\section*{The Wilson term: doubler masses, lattice error and Chern phases}

Units with $\hbar=c=1$ are used until the last problem, so that a mass $m$ is an inverse length. The lattice is cubic (square in two dimensions) with spacing $a$, and plane waves vary as $e^{i\mathbf k\cdot\mathbf x}$ with $-\pi<k_ia\le\pi$. The Dirac matrices are Hermitian and obey
\begin{equation}
\{\alpha_i,\alpha_j\}=2\delta_{ij},\qquad \{\alpha_i,\beta\}=0,\qquad \beta^2=1 .
\end{equation}
The Wilson parameter $r$ is positive and dimensionless, $m$ is real and may have either sign, and $d$ is the number of space dimensions.

\subsection*{Problem 1. Doublers of the symmetric difference}

Replace the derivative in $H=-i\sum_i\alpha_i\partial_i+\beta m$ by the symmetric difference
\begin{equation}
\partial_i\psi(\mathbf x)\to\frac{\psi(\mathbf x+a\mathbf e_i)-\psi(\mathbf x-a\mathbf e_i)}{2a}.
\end{equation}
Find the spectrum and count the momenta at which $|E|=|m|$.

\textbf{Solution.} On a plane wave the difference gives
\begin{equation}
\frac{e^{ik_ia}-e^{-ik_ia}}{2a}=\frac{i\sin k_ia}{a},
\end{equation}
so the Hamiltonian in momentum space is
\begin{equation}
H_0(\mathbf k)=\frac1a\sum_i\alpha_i\sin k_ia+\beta m .
\end{equation}
In the square of $H_0$ all cross terms cancel by the anticommutation rules, and
\begin{equation}
E^2=\frac1{a^2}\sum_i\sin^2k_ia+m^2 .
\end{equation}
The condition $|E|=|m|$ requires $\sin k_ia=0$ for every $i$, hence $k_ia=0$ or $\pi$. There are $2^d$ such momenta. Those with $n$ components at $\pi/a$ number $\binom dn$. The one with $n=0$ is the particle of the continuum equation, and the other $2^d-1$ are its doublers. All have the same rest energy $|m|$, whatever the value of $a$.

\subsection*{Problem 2. The Wilson term and the doubler masses}

Add to $H_0$ the term $-\tfrac12 ra\,\beta\sum_i\Delta_i$, where
\begin{equation}
\Delta_i\psi(\mathbf x)=\frac{\psi(\mathbf x+a\mathbf e_i)+\psi(\mathbf x-a\mathbf e_i)-2\psi(\mathbf x)}{a^2}.
\end{equation}
Find the mass of each doubler and the Hamiltonian near it.

\textbf{Solution.} On a plane wave $\Delta_i$ has the value $-2(1-\cos k_ia)/a^2$. Therefore
\begin{equation}
H(\mathbf k)=\frac1a\sum_i\alpha_i\sin k_ia+\beta M(\mathbf k),\qquad
M(\mathbf k)=m+\frac ra\sum_i(1-\cos k_ia).
\end{equation}
The matrix $\beta$ anticommutes with each $\alpha_i$, so that
\begin{equation}
E^2=\frac1{a^2}\sum_i\sin^2k_ia+M(\mathbf k)^2 .
\end{equation}
Let $\mathbf K$ have $n$ components equal to $\pi/a$ and the others zero. Each component at $\pi/a$ adds $2r/a$ to $M$, while each zero component adds nothing:
\begin{equation}
M_n=m+\frac{2rn}{a}.
\end{equation}
Now put $\mathbf k=\mathbf K+\mathbf q$ and $s_i=\cos K_ia=\pm1$. Since $\sin(K_ia+q_ia)=s_i\sin q_ia$, the expansion to first order in $\mathbf q$ is
\begin{equation}
H(\mathbf K+\mathbf q)=\sum_i s_i\alpha_iq_i+\beta M_n+O(q^2).
\end{equation}
The matrices $s_i\alpha_i$ obey the same algebra as the $\alpha_i$. Each corner thus carries a Dirac particle with signed mass $M_n$ and rest energy $|M_n|$. For fixed $m$ and $r>0$, the rest energies with $n\ge1$ grow without bound as $a\to0$, while that with $n=0$ stays at $|m|$. 

The gap at zero energy closes when all sines vanish together with $M$. This happens at
\begin{equation}
ma=-2rn,\qquad n=0,1,\dots,d .
\end{equation}

\subsection*{Problem 3. The price in accuracy}

For fixed $\mathbf k$, $m$ and $r$, find the leading lattice error of the Hamiltonian and of the energy as $a\to0$.

\textbf{Solution.} The Taylor series of sine and cosine give
\begin{equation}
\frac{\sin k_ia}{a}=k_i-\frac{a^2k_i^3}{6}+O(a^4),\qquad
M(\mathbf k)=m+\frac{ra}{2}k^2+O(a^3),
\end{equation}
with $k^2=\sum_ik_i^2$. The kinetic term has an error of order $a^2$. The Wilson term brings an error of order $a$, which acts as a momentum-dependent mass $rak^2/2$.

For the energy, square both parts:
\begin{equation}
\frac{1}{a^2}\sum_i\sin^2k_ia=k^2-\frac{a^2}{3}\sum_ik_i^4+O(a^4),\qquad
M^2=m^2+mrak^2+\frac{r^2a^2k^4}{4}+O(a^3).
\end{equation}
Their sum is
\begin{equation}
E^2=k^2+m^2+mra\,k^2+a^2\left(\frac{r^2k^4}{4}-\frac13\sum_ik_i^4\right)+O(a^3).
\end{equation}
With $E_0=\sqrt{k^2+m^2}>0$ the positive root is
\begin{equation}
E=E_0+\frac{mra\,k^2}{2E_0}+O(a^2).
\end{equation}
The first-order error of the energy has the sign of $m$. It vanishes at $m=0$, although the error $\beta rak^2/2$ in the Hamiltonian remains: there the mass correction enters $E^2$ through its square.

\subsection*{Problem 4. The price in symmetry}

Take $d=3$ and $\gamma_5=-i\alpha_1\alpha_2\alpha_3$. Find $[\gamma_5,H]$, and find the handedness of the doublers for $m=r=0$.

\textbf{Solution.} Moving $\alpha_i$ through the product $\alpha_1\alpha_2\alpha_3$ gives two sign changes, so $\gamma_5$ commutes with each $\alpha_i$. Moving $\beta$ through it gives three, so $\gamma_5\beta=-\beta\gamma_5$. Hence
\begin{equation}
[\gamma_5,H(\mathbf k)]=2\gamma_5\beta\,M(\mathbf k).
\end{equation}
In the continuum equation the right side vanishes for $m=0$. On the lattice with $m=0$ it equals $2\gamma_5\beta(r/a)\sum_i(1-\cos k_ia)$, which is nonzero for every $\mathbf k\ne0$ in the zone. The Wilson term therefore breaks chiral symmetry even for a massless particle.

For $m=r=0$ the symmetry holds, and $H$ splits into sectors $\gamma_5=\pm1$. Define the spin matrices $\Sigma_i=\gamma_5\alpha_i$. In the sector $\gamma_5=+1$ the Hamiltonian near a corner is $\sum_is_i\Sigma_iq_i$. The handedness of this Weyl particle is the sign of the determinant of the diagonal matrix with entries $s_i$, which is $(-1)^n$. The sum over corners is
\begin{equation}
\sum_{n=0}^{3}(-1)^n\binom3n=0 ,
\end{equation}
so each sector contains four particles of either handedness. The term $\beta M$ couples the two sectors and gives these particles the masses $M_n$.

\subsection*{Problem 5. Chern phases in two dimensions}

Let $d=2$, $\alpha_1=\sigma_x$, $\alpha_2=\sigma_y$, $\beta=\sigma_z$. Find the Chern number $C$ of the lower band for every $m$ at which the gap is open. The conventions are
\begin{equation}
A_i=i\langle u|\partial_iu\rangle,\qquad
C=\frac1{2\pi}\int(\partial_xA_y-\partial_yA_x)\,d\theta_x\,d\theta_y,\qquad \theta_i=k_ia .
\end{equation}

\textbf{Solution.} Write $aH=\mathbf D\cdot\boldsymbol\sigma$ with
\begin{equation}
\mathbf D=(\sin\theta_x,\ \sin\theta_y,\ D_z),\qquad
D_z=ma+r(2-\cos\theta_x-\cos\theta_y).
\end{equation}
Let $\hat{\mathbf D}=\mathbf D/|\mathbf D|$ have polar angle $\vartheta$ and azimuth $\varphi$. A lower state is
\begin{equation}
u=\begin{pmatrix}\sin(\vartheta/2)\\-e^{i\varphi}\cos(\vartheta/2)\end{pmatrix},
\qquad A_\vartheta=0,\qquad A_\varphi=-\cos^2(\vartheta/2).
\end{equation}
Its curvature $\partial_\vartheta A_\varphi=\tfrac12\sin\vartheta$ is half the element of solid angle. Pulled back to the zone, this gives
\begin{equation}
C=\frac1{4\pi}\int\hat{\mathbf D}\cdot(\partial_x\hat{\mathbf D}\times\partial_y\hat{\mathbf D})\,d\theta_x\,d\theta_y .
\end{equation}
The derivatives of $1/|\mathbf D|$ drop out of the triple product, and the integrand becomes
\begin{equation}
\frac{D_z\cos\theta_x\cos\theta_y-r(\sin^2\theta_x\cos\theta_y+\sin^2\theta_y\cos\theta_x)}{|\mathbf D|^3}.
\end{equation}
The integral is the degree of the map from the torus to the unit sphere. The degree theorem for smooth maps allows one to count the preimages of any regular value, each with the sign of the Jacobian.

The preimages of the two poles are the four points with $\sin\theta_x=\sin\theta_y=0$. At such a point $D_z=aM_n$, and the integrand reduces to $(-1)^n\,\mathrm{sgn}(M_n)/(aM_n)^2$. It is nonzero, so both poles are regular values. The north pole collects the points with $M_n>0$ and the south pole those with $M_n<0$. Each count yields $C$, and so does their average:
\begin{equation}
C=\frac12\sum_{n=0}^{2}\binom2n(-1)^n\,\mathrm{sgn}(M_n)
=\frac12\left[\mathrm{sgn}(ma)-2\,\mathrm{sgn}(ma+2r)+\mathrm{sgn}(ma+4r)\right].
\end{equation}
The four gapped intervals give
\begin{equation}
C=\begin{cases}
0,& ma>0,\\
-1,& -2r<ma<0,\\
+1,& -4r<ma<-2r,\\
0,& ma<-4r .
\end{cases}
\end{equation}
At $ma=0,-2r,-4r$ the gap is closed and $C$ is undefined. The jump at $ma=-2r$ has size 2 because two corners change the sign of their mass together. Reversing $\theta_y$ in $\mathbf D$, or taking the upper band, reverses the sign of $C$.

\subsection*{Problem 6. A three-dimensional model for Bi$_2$Se$_3$}

Restore units by multiplying the Hamiltonian by $\hbar v$, where the speed $v$ replaces $c$. With $t=\hbar v/a$ and $\Delta=\hbar vm$, the model is
\begin{equation}
H=t\sum_{i=1}^3\alpha_i\sin k_ia+\beta\Big[\Delta+rt\sum_{i=1}^3(1-\cos k_ia)\Big],\qquad
\mu\equiv ma=\frac{\Delta}{t}.
\end{equation}
The lattice is assumed cubic, with its spacing set to the lattice constant $a=4.143$~\AA\ of Bi$_2$Se$_3$ (compiled value, Luo 2012). The gap of the model is set to $0.3$~eV (compiled value, Park 2016). Assumed parameters are $t=0.8$~eV, $r=1$ and a negative sign of $\Delta$ with $\mu>-1$. Find $\Delta$, the doubler masses, the lattice error at $k=0.05$~\AA$^{-1}$ along a cubic axis, and the topological phase.

\textbf{Solution.} \emph{Gap.} Put $x_i=1-\cos k_ia$, so that $0\le x_i\le2$ and $\sin^2k_ia=2x_i-x_i^2$. For $r=1$ the squared energy is
\begin{equation}
\frac{E^2}{t^2}=\sum_i(2x_i-x_i^2)+\Big(\mu+\sum_ix_i\Big)^2
=\mu^2+2(1+\mu)\sum_ix_i+2\sum_{i<j}x_ix_j .
\end{equation}
For $\mu>-1$ its minimum is $\mu^2$, reached at $\mathbf k=0$. The bands lie at $\pm E$, so the gap is $2|\Delta|$. This gives $\Delta=-0.150$~eV and $\mu=-0.188$, which satisfies $\mu>-1$.

\emph{Doublers.} The signed mass energies are $\Delta_n=\Delta+2rnt$:
\begin{center}
\begin{tabular}{ccc}
$n$ & number of momenta & $\Delta_n$ (eV)\\
\hline
0 & 1 & $-0.150$\\
1 & 3 & $1.45$\\
2 & 3 & $3.05$\\
3 & 1 & $4.65$
\end{tabular}
\end{center}
One mass is negative and seven are positive.

With the Wilson term at $r=1$ the positive energy rises all the way to the zone boundary, whereas at $r=0$ it turns over and falls back to its value at $\mathbf k=0$. Both curves are plotted for $\mathbf k$ along a cubic axis, with $t=0.8$~eV, $a=4.143$~\AA\ and $\Delta=-0.150$~eV held fixed. At $k=\pi/a$ the doubler thus has the rest energy $1.45$~eV with the term and only $0.150$~eV without it.

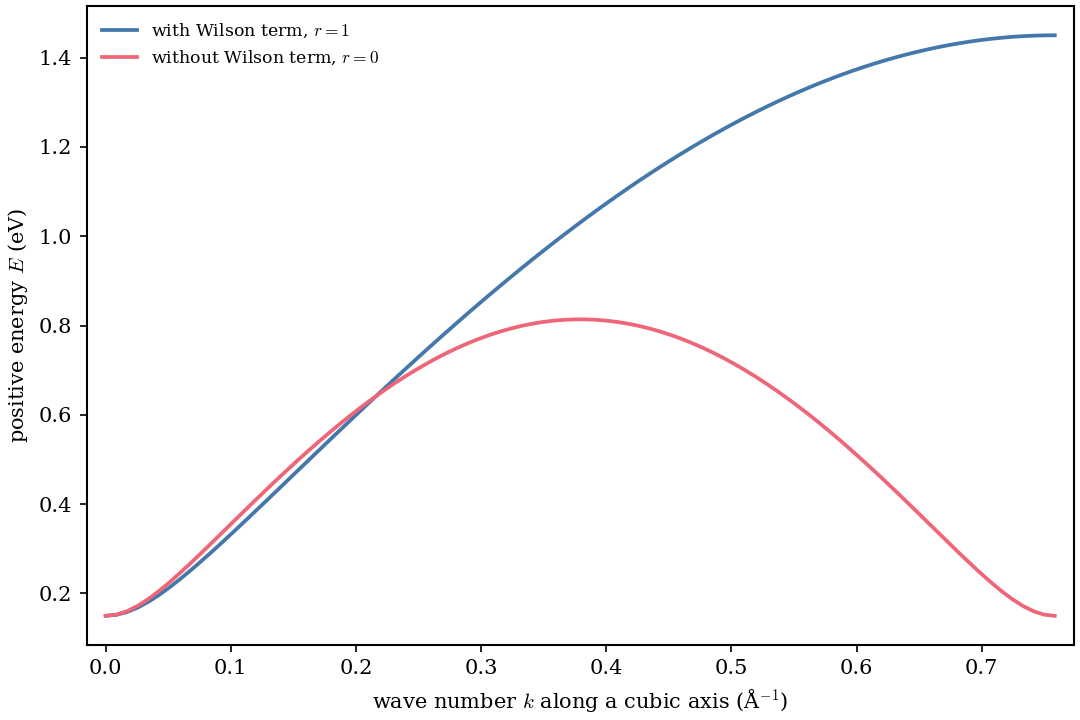

\emph{Lattice error.} The momentum-dependent mass energy is $rt(ka)^2/2=17.2$~meV. The continuum formula $E_0=\sqrt{(\hbar vk)^2+\Delta^2}$ gives $223.5$~meV. The lattice model gives $211.5$~meV, which is lower, as the negative sign of $\Delta$ requires. Keeping the first-order term of Problem 3,
\begin{equation}
E^2\simeq(\hbar vk)^2+\Delta^2+r\,t\,\Delta\,(ka)^2 ,
\end{equation}
gives $211.7$~meV.

\emph{Chern numbers of two planes.} Choose $\alpha_i=\tau_x\sigma_i$ and $\beta=\tau_z$, where $\tau$ acts on the orbital and $\sigma$ on the spin index. On the planes $k_3a=0$ and $k_3a=\pi$ the term with $\alpha_3$ vanishes, and $S=\tau_z\sigma_z$ commutes with $H$. In the bases $(|{+}{\uparrow}\rangle,|{-}{\downarrow}\rangle)$ for $S=+1$ and $(|{+}{\downarrow}\rangle,|{-}{\uparrow}\rangle)$ for $S=-1$ the blocks are
\begin{equation}
h_\pm=t(\sigma_x\sin k_1a\pm\sigma_y\sin k_2a)+\sigma_zM_{\rm 2D}.
\end{equation}
Here $M_{\rm 2D}$ is the two-dimensional Wilson mass energy, with $ma$ replaced by $\mu$ on the plane $k_3a=0$ and by $\mu+2r$ on the plane $k_3a=\pi$. Since $-2r<\mu<0$, Problem 5 gives
\begin{equation}
C_\pm(k_3a=0)=\mp1,\qquad C_\pm(k_3a=\pi)=0 .
\end{equation}
The total Chern number $C_++C_-$ is zero on both planes, while the blocks on the first plane are separately nontrivial.

\emph{Strong index.} The model has inversion symmetry, $\beta H(-\mathbf k)\beta=H(\mathbf k)$, and time-reversal symmetry with $T=i\sigma_y\mathcal K$ and $T^2=-1$, where $\mathcal K$ is complex conjugation. At each of the eight corners the occupied Kramers pair has parity $-\mathrm{sgn}\,\Delta_n$. The Fu--Kane theorem for gapped bands with these two symmetries then gives the strong index $\nu$ through
\begin{equation}
(-1)^\nu=\prod_{n=0}^{3}\left[-\mathrm{sgn}\,\Delta_n\right]^{\binom3n}=-1 ,
\end{equation}
so $\nu=1$ and the model is a strong topological insulator. With $\Delta$ replaced by $-\Delta$ the gap is the same, but all eight masses are positive, $\nu=0$, and all four block Chern numbers vanish. For $r=1$ and $\mu>-1$ the gap fixes $|\Delta|$, and the sign of $\Delta$ relative to the Wilson term then fixes $\nu$.